# Paired roots and the half-size form of the RPA on a six-dot ring

**Student:** The roots of the random phase approximation are said to come in pairs $+\Omega$ and $-\Omega$, with eigenvectors of norm $+1$ and $-1$. How can a vector have norm $-1$? It sounds like a sign error.

**Lecturer:** The norm is taken with an indefinite metric. Let $i,j$ label occupied orbitals and $a,b$ empty ones. With a time factor $e^{-i\Omega t/\hbar}$, the equations are

$$AX+BY=\Omega X,\qquad B^*X+A^*Y=-\Omega Y ,$$

where $A$ is Hermitian and $B$ symmetric. Stack the amplitudes as $w=(X,Y)$ and define

$$\mathcal H=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\qquad \eta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \mathcal H w=\Omega\,\eta\,w .$$

The minus sign in the second equation sits in $\eta$, so the quadratic form that belongs to the problem is $w^\dagger\eta w=X^\dagger X-Y^\dagger Y$.

**Student:** And the pairs?

**Lecturer:** Take the complex conjugate of both equations and exchange their order. They then say that $(Y^*,X^*)$ is a solution with root $-\Omega^*$. Exchanging the two blocks reverses the sign of the norm. So for real $\Omega$, a solution at $\Omega$ with norm $+1$ has a partner at $-\Omega$ with norm $-1$.

**Student:** That tells me the two signs are opposite. It doesn't tell me that the positive root has the positive norm.

**Lecturer:** Correct, and that needs a premise. Multiply the eigenvalue equation from the left by $w^\dagger$:

$$w^\dagger\mathcal H w=\Omega\,(X^\dagger X-Y^\dagger Y).$$

If $\mathcal H$ is positive definite, the left side is positive. The bracket is real, so $\Omega$ is real and nonzero, and it has the sign of the norm.

Without that premise the assignment can be reversed. Take one configuration with $B=0$ and $A=-g$, where $g>0$. Then $X=0$, $Y=1$ solves the equations with $\Omega=+g$, and its norm is $-1$.

**Student:** Fine. Show me the smallest system where none of this is trivial. I want degenerate configurations, because degeneracy is where I expect the normalisation to break.

**Lecturer:** Take a model ring of six identical quantum dots in a semiconductor layer, with one orbital per dot and six electrons. Neighbouring dots are coupled by a hopping element $-t$. This matrix has the form of the Hückel matrix for the π shell of benzene, so the four degenerate π→π* configurations of that model appear here too.

Number the dots $n=0,\dots,5$ and put $\theta_n=\pi n/3$. The real orbitals are

| orbital | amplitude on dot $n$ | energy |
|---|---|---|
| $\phi_0$ | $1/\sqrt6$ | $-2t$ |
| $c_1,\ s_1$ | $\cos\theta_n/\sqrt3,\ \sin\theta_n/\sqrt3$ | $-t$ |
| $c_2,\ s_2$ | $\cos2\theta_n/\sqrt3,\ \sin2\theta_n/\sqrt3$ | $+t$ |
| $\phi_3$ | $\cos3\theta_n/\sqrt6$ | $+2t$ |

The first three are doubly occupied. Four configurations, from $c_1,s_1$ to $c_2,s_2$, share the gap $2t$.

**Student:** Doesn't the interaction change these energies before we even start?

**Lecturer:** It shifts them all equally. The density on each dot is $2\left(\tfrac16+\tfrac13\cos^2\theta_n+\tfrac13\sin^2\theta_n\right)=1$. The Hartree potential is therefore the same on every dot, and the gaps and orbitals stay as they are. I use the Hartree reference and direct RPA, which leaves out exchange.

Let the interaction be $U$ on a dot, $U_1$ between neighbours and zero beyond. For singlet configurations,

$$A=D+K,\qquad B=K,\qquad K_{ia,jb}=2\sum_{n,m}\rho_{ia}(n)\,v_{nm}\,\rho_{jb}(m),$$

where $D$ is the diagonal matrix of orbital gaps and $\rho_{ia}(n)=\phi_i(n)\phi_a(n)$. The prefactor of the sum counts the two spin directions.

**Student:** So I need a four-by-four matrix $K$.

**Lecturer:** You can avoid most of it by symmetry. The products of the orbitals are

$$\rho_{c_1c_2}=\tfrac16(\cos\theta_n+\cos3\theta_n),\qquad \rho_{s_1s_2}=\tfrac16(\cos\theta_n-\cos3\theta_n),$$

$$\rho_{c_1s_2}=\tfrac16\sin\theta_n,\qquad \rho_{s_1c_2}=-\tfrac16\sin\theta_n ,$$

because $\sin3\theta_n=0$ on every dot. Now form normalised sums and differences:

- $(c_1c_2+s_1s_2)/\sqrt2$ has the density $\cos\theta_n/(3\sqrt2)$.
- $(c_1s_2-s_1c_2)/\sqrt2$ has the density $\sin\theta_n/(3\sqrt2)$.
- $(c_1c_2-s_1s_2)/\sqrt2$ has the alternating density $\cos3\theta_n/(3\sqrt2)$.
- $(c_1s_2+s_1c_2)/\sqrt2$ has no density at all.

The waves are eigenvectors of the interaction, with eigenvalues $v_q=U+2U_1\cos(\pi q/3)$. Hence $v_1=U+U_1$ and $v_3=U-2U_1$. Since $\sum_n\cos^2\theta_n=\sum_n\sin^2\theta_n=3$ and $\sum_n\cos^2(3\theta_n)=6$, the four diagonal elements of $K$ are, in the order of the list,

$$\tfrac13v_1,\quad \tfrac13v_1,\quad \tfrac23v_3,\quad 0 ,$$

and the elements between different members of the list vanish.

**Student:** Then each of them is a one-by-one problem, and the square roots of matrices in the half-size form are just ordinary square roots. That is a weak test.

**Lecturer:** For the first two, yes. But the alternating one has company. The configuration $\phi_0\to\phi_3$, with gap $4t$, has density $\cos3\theta_n/6$, so it couples to the alternating combination. In the order (alternating, $\phi_0\to\phi_3$),

$$D=\begin{pmatrix}2t&0\\0&4t\end{pmatrix},\qquad K=\frac{v_3}{3}\begin{pmatrix}2&\sqrt2\\\sqrt2&1\end{pmatrix}.$$

Here $D$ and $K$ do not commute when $v_3\neq0$. The remaining four singlet configurations of the ring have densities proportional to $\cos2\theta_n$ or $\sin2\theta_n$, and these do not couple to our five. The five roots we find are thus roots of the complete direct RPA problem of this model.

**Student:** Good. Now derive the half-size form before you use it.

**Lecturer:** With real orbitals $A$ and $B$ are real and symmetric. Add and subtract the two equations:

$$(A+B)(X+Y)=\Omega(X-Y),\qquad (A-B)(X-Y)=\Omega(X+Y).$$

Eliminating $X-Y$ gives $(A-B)(A+B)(X+Y)=\Omega^2(X+Y)$.

**Student:** That is already half the size. Why go on?

**Lecturer:** The product of two symmetric matrices is not symmetric unless they commute, so orthogonality of its eigenvectors is not guaranteed. Suppose $A-B$ is positive definite and set $X+Y=\kappa\,(A-B)^{1/2}Z$, where $\kappa$ is a number still to be fixed. Then

$$(A-B)^{1/2}(A+B)(A-B)^{1/2}Z=\Omega^2Z .$$

This matrix is symmetric. Its eigenvectors can be chosen orthonormal, also inside a degenerate level. That answers your worry about degeneracy.

**Student:** What fixes $\kappa$? I would have set it to 1.

**Lecturer:** The metric fixes it. For $\Omega>0$ the second of the two equations gives $X-Y=\kappa\,\Omega\,(A-B)^{-1/2}Z$. For real amplitudes

$$X^TX-Y^TY=(X+Y)^T(X-Y)=\kappa^2\,\Omega\,Z^TZ .$$

With $Z^TZ=1$, norm $+1$ requires $\kappa=\Omega^{-1/2}$, up to a sign. So

$$X+Y=\Omega^{-1/2}(A-B)^{1/2}Z,\qquad X-Y=\Omega^{1/2}(A-B)^{-1/2}Z .$$

**Student:** Where is the word "symplectic" in this?

**Lecturer:** Let all roots $\Omega_k$ be positive. Collect the vectors $X+Y$ as columns of a matrix $P$ and the vectors $X-Y$ as columns of $Q$. The two formulas give $P^TQ=1$, since the powers of $\Omega$ cancel on the diagonal and the orthogonality of the $Z$ removes the rest. Therefore

$$S=\begin{pmatrix}P&0\\0&Q\end{pmatrix},\quad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}\quad\Rightarrow\quad S^TJS=J ,$$

which is the definition of a symplectic matrix. Stretching $X+Y$ along a mode is paid for by shrinking $X-Y$.

**Student:** Now the ring. In direct RPA $A-B$ should be simple.

**Lecturer:** It is $D$ itself, and $A+B$ is $D$ plus twice $K$. For a single configuration with gap $\Delta$ and diagonal element $K_0$, the half-size equation reads $\Omega^2=\Delta^2+2\Delta K_0$. The two rotating combinations give the degenerate pair

$$\Omega_E=\sqrt{2t\left(2t+\tfrac23v_1\right)},$$

and the combination without density stays at its gap. For the coupled pair, write $\alpha=\tfrac{8}{3}\,t\,v_3$. Then

$$D^{1/2}(A+B)D^{1/2}=\begin{pmatrix}(2t)^2+\alpha&\alpha\\\alpha&(4t)^2+\alpha\end{pmatrix},\qquad \Omega_\pm^2=\frac{(2t)^2+(4t)^2}{2}+\alpha\pm\sqrt{(6t^2)^2+\alpha^2}.$$

**Student:** Put in numbers.

**Lecturer:** I assume $t=$ 0.5 meV, $U=$ 2 meV and $U_1=$ 0.5 meV. They define the model and describe no particular device. Then $v_1=$ 2.50 meV and $v_3=$ 1 meV. Sort gaps and roots separately:

| $k$ | $k$-th gap (meV) | $k$-th root (meV) | root |
|---|---|---|---|
| 1 | 1 | 1 | no density |
| 2 | 1 | 1.35 | $\Omega_-$ |
| 3 | 1 | 1.63 | $\Omega_E$ |
| 4 | 1 | 1.63 | $\Omega_E$ |
| 5 | 2 | 2.42 | $\Omega_+$ |

The full ten-dimensional problem has these five roots and their negatives.

**Student:** Show me the eigenvectors. I don't trust a norm I haven't added up.

**Lecturer:** Define $\varphi$ by $\tan2\varphi=\alpha/(6t^2)$ with $|2\varphi|<\pi/2$. The eigenvectors of the two-by-two matrix are $Z_-=(\cos\varphi,-\sin\varphi)$ and $Z_+=(\sin\varphi,\cos\varphi)$. Insert them in the formulas for $X\pm Y$, then take half the sum and half the difference:

| root | $X$ | $Y$ | $X^TX-Y^TY$ |
|---|---|---|---|
| $\Omega_E$ | 1.03 | −0.248 | 1 |
| $\Omega_-$ | (0.945, −0.362) | (−0.141, −0.0701) | 1 |
| $\Omega_+$ | (0.391, 0.939) | (−0.162, −0.0886) | 1 |

The entry for $\Omega_E$ holds for either member of the degenerate pair, each in its own configuration. For the partner at $-\Omega$, exchange $X$ and $Y$, and the last column changes sign.

**Student:** For $\Omega_-$ the ordinary sum $X^TX+Y^TY$ comes out as 1.05. Shouldn't I divide by its root to get probabilities?

**Lecturer:** If you do, you lose a sum rule. From $X+Y=\Omega^{-1/2}(A-B)^{1/2}Z$ and the completeness of the $Z$,

$$\sum_k\Omega_k\,(X+Y)_k(X+Y)_k^T=(A-B)^{1/2}\Big(\sum_kZ_kZ_k^T\Big)(A-B)^{1/2}=A-B .$$

In direct RPA the right side is $D$, with no trace of the interaction. Look at the first diagonal element of the coupled pair. The root $\Omega_-$ contributes 0.874 meV and $\Omega_+$ contributes 0.126 meV. Together they make the gap $2t=$ 1 meV. Any other normalisation of a mode rescales its term.

**Student:** Now the claim about the gaps. In your table no root is below the gap in its row. But $B$ couples excitation to de-excitation, and that lowers the energy. With strong coupling, why can't a root slip below its gap?

**Lecturer:** Look at one configuration first. There

$$\Omega^2=\Delta^2+2\Delta K_0=(\Delta+K_0)^2-K_0^2 .$$

For $K_0>0$ the coupling through $B$ does lower the root from $\Delta+K_0$, the value without $B$. It does not take it below $\Delta$, because $2\Delta K_0>0$.

The general argument has the same shape:

$$D^{1/2}(A+B)D^{1/2}=D^2+2D^{1/2}KD^{1/2}.$$

If $K$ is positive semidefinite, so is the second term. By Weyl's monotonicity theorem, adding a positive semidefinite matrix lowers no ordered eigenvalue. So $\Omega_k^2\ge D_k^2$, with roots and gaps each sorted in ascending order. With positive gaps, $D$ and $A+B$ are both positive definite, and every $\Omega_k$ is real and positive.

**Student:** You slipped in "if $K$ is positive semidefinite". Isn't that automatic for a repulsive interaction?

**Lecturer:** No. For real coefficients $x_{ia}$,

$$x^TKx=2\sum_{n,m}\rho(n)\,v_{nm}\,\rho(m),\qquad \rho=\sum_{ia}x_{ia}\,\rho_{ia}.$$

This is nonnegative for every $\rho$ if the matrix $v$ is positive semidefinite. That is a statement about the eigenvalues of $v$, not about the signs of its elements. On our ring with $U,U_1\ge0$ the lowest eigenvalue is $v_3=U-2U_1$, so the condition is $U_1\le U/2$.

**Student:** Then break it. Keep everything repulsive and make $U_1$ large.

**Lecturer:** Keep $t$ and $U$, and assume $U_1=$ 1.2 meV. Every element of $v$ is still nonnegative, but $v_3=$ −0.400 meV. The formula for $\Omega_-$ now gives 0.612 meV, below the lowest gap of 1 meV. The root is real, yet the bound has gone with its premise.

**Student:** Real until when?

**Lecturer:** Until $A+B$ stops being positive definite. In the coupled pair

$$\det(A+B)=\tfrac{4t}{3}\,(6t+5v_3),$$

which vanishes at $v_3=-6t/5$, that is at $U_1=\tfrac{1}{2}\,U+\tfrac{3}{5}\,t=$ 1.30 meV. Go past it with an assumed $U_1=$ 1.5 meV. Then $\Omega_-^2$ is negative and $\Omega_-=\pm i\gamma$ with $\gamma=$ 0.917 meV. One of the two solutions grows in time as $e^{\gamma t/\hbar}$, where $t$ in this exponent is the time.

First the bound fails and then the root stops being real, as the plot of $\Omega_-^2$ against $U_1$ shows for fixed $t=$ 0.5 meV and $U=$ 2 meV. The curve drops below the squared gap $(2t)^2$ at $U_1=U/2=$ 1 meV, where $v_3$ changes sign. It stays positive until $U_1=$ 1.30 meV, and beyond that $\Omega_-$ is imaginary.

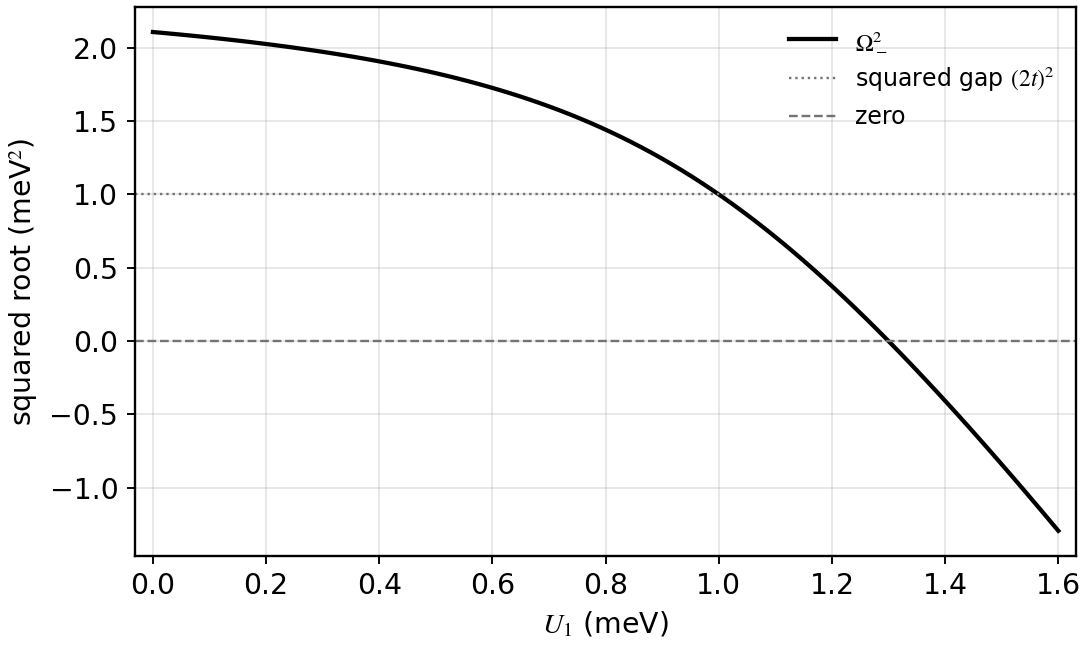

**Student:** What norm does that one have? It can't be both $+1$ and real.

**Lecturer:** Return to $w^\dagger\mathcal Hw=\Omega\,w^\dagger\eta w$. The left side is real, $w^\dagger\eta w$ is real and $\Omega$ is imaginary and nonzero. Both sides must vanish, so the norm is zero and cannot be scaled to $\pm1$.

**Student:** So I should state the result with its premises attached: paired roots from the block structure; real roots with matching signs of the norm from a positive definite $\mathcal H$; and roots no lower than the ordered gaps from direct RPA with positive gaps and a positive semidefinite interaction.

**Lecturer:** Yes. For real orbitals the first premise can be checked at half size. The substitution $X\pm Y$ splits $w^\dagger\mathcal Hw$ into the forms of $A+B$ and $A-B$, so $\mathcal H$ is positive definite exactly when both of these matrices are. On the ring, $A-B=D$ has positive entries for any $U_1$, and the sign of $6t+5v_3$ decides the alternating sector.